## Energy kept by an argon ion after one reflection from tantalum

### Problem

An Ar$^+$ ion with a kinetic energy of 300 eV strikes one Ta atom at the surface of a tantalum hard mask and is deflected by 20° from its incident direction. The masses are $M_1$ = 39.95 amu for the ion and $M_2$ = 180.95 amu for the Ta atom.

The collision is treated under these premises:

- The Ta atom is free and initially at rest.
- The ion interacts with this one atom, and the interaction energy vanishes before and after the collision.
- The collision is elastic: no energy goes into electronic excitation.
- The motion is nonrelativistic.

Find

1. the fraction of its kinetic energy that the ion keeps, and its energy after the reflection;
2. the energy and direction of the recoiling Ta atom;
3. the leading term of the energy loss at small deflection, and its value for this collision.

All angles are measured in the laboratory frame from the incident direction of the ion.

### Solution

**Conservation laws.** Let $\mathbf v_0$ and $\mathbf v_1$ be the ion velocities before and after the collision, $\mathbf v_2$ the velocity of the recoiling atom, and $t$ the angle between $\mathbf v_0$ and $\mathbf v_1$. Momentum conservation gives

$$M_2\mathbf v_2 = M_1(\mathbf v_0-\mathbf v_1).$$

Squaring both sides removes the unknown recoil direction:

$$M_2^2v_2^2 = M_1^2\left(v_0^2-2v_0v_1\cos t+v_1^2\right).$$

Energy conservation gives

$$M_2v_2^2 = M_1\left(v_0^2-v_1^2\right).$$

Insert this into the squared momentum equation, divide by $M_1^2v_0^2$, and define $m=M_2/M_1$ and $r=v_1/v_0$. Then

$$m(1-r^2)=1-2r\cos t+r^2,$$

or

$$(1+m)r^2-2r\cos t-(m-1)=0.$$

**Choice of root.** The product of the two roots is $-(m-1)/(m+1)$. It is negative for $m>1$, so exactly one root is positive. Since $r$ is a ratio of speeds, this is the required root:

$$r=\frac{\cos t+\sqrt{m^2-\sin^2t}}{1+m}.$$

The ion mass is unchanged, so the kept energy fraction is

$$K=\frac{E_1}{E_0}=r^2=\left[\frac{\cos t+\sqrt{m^2-\sin^2t}}{1+m}\right]^2 .$$

**1. Energy of the reflected ion.** The mass ratio is

$m$ = (180.95 amu)/(39.95 amu) = 4.5294.

At the given angle, $\cos t$ = 0.93969 and $\sqrt{m^2-\sin^2t}$ = 4.5165. Hence

$r$ = (0.93969 + 4.5165)/(1 + 4.5294) = 0.98675,

$K = r^2$ = 0.97368.

The ion leaves with

$E_1=KE_0$ = 0.97368 × 300 eV = **292.11 eV**.

**2. Recoiling atom.** Energy conservation gives the recoil energy

$E_2=E_0-E_1$ = 300 eV − 292.11 eV = **7.89 eV**.

Let $\varphi$ be the recoil angle, on the side of the incident direction opposite to the deflected ion. The momentum components perpendicular and parallel to $\mathbf v_0$ are

$$M_2v_2\sin\varphi=M_1v_1\sin t,\qquad M_2v_2\cos\varphi=M_1(v_0-v_1\cos t).$$

Their ratio is

$$\tan\varphi=\frac{r\sin t}{1-r\cos t}.$$

Here both components are positive, so $\varphi$ lies between 0 and 90°. Its value is $\varphi$ = **77.8°**.

The speeds provide a check with units. From $v_0=\sqrt{2E_0/M_1}$, $v_1=rv_0$ and $v_2=\sqrt{2E_2/M_2}$,

| Quantity | Value (km/s) |
|---|---|
| $v_0$ | 38.07 |
| $v_1$ | 37.56 |
| $v_2$ | 2.902 |
| $v_1\sin t$ | 12.85 |
| $m\,v_2\sin\varphi$ | 12.85 |

The last two rows agree, as the perpendicular momentum balance divided by $M_1$ requires.

**3. Small deflection.** With $t$ in radians and $m>1$ fixed,

$$\cos t=1-\frac{t^2}{2}+O(t^4),\qquad \sqrt{m^2-\sin^2t}=m-\frac{t^2}{2m}+O(t^4).$$

Therefore

$$r=1-\frac{t^2}{2m}+O(t^4),\qquad E_0-E_1=E_0\left[\frac{t^2}{m}+O(t^4)\right].$$

For $t$ = 0.3491 rad, the leading term is

$E_0t^2/m$ = 300 eV × (0.3491)²/4.5294 = **8.07 eV**.

This is larger than the loss from the full formula by 2.2 percent. The leading term also shows how the loss scales: at fixed small angle it is proportional to $E_0M_1/M_2$, and at fixed energy and masses it grows as the square of the deflection angle.

The deflection angle $t$ is varied in the figure, which shows the energy loss $E_0-E_1$ from the full formula and its leading term for Ar$^+$ on Ta at a fixed $E_0$ = 300 eV. The two curves nearly coincide at the 20° of this collision. At larger angles they separate, and the leading term increasingly overestimates the loss.

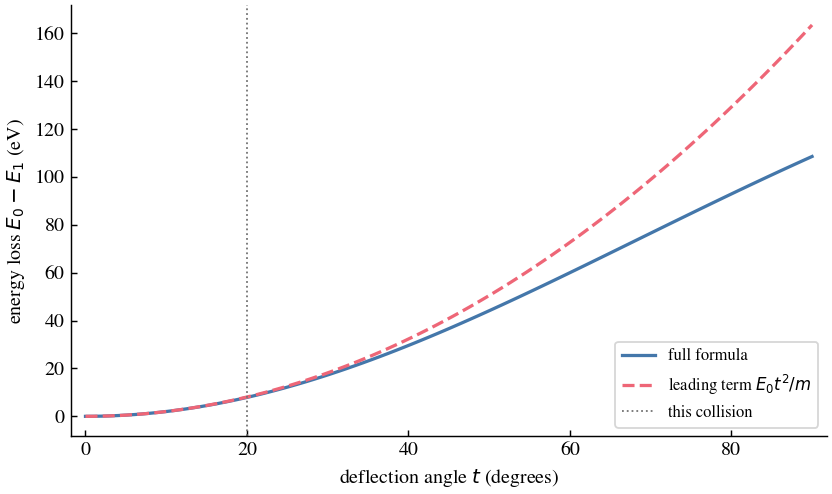

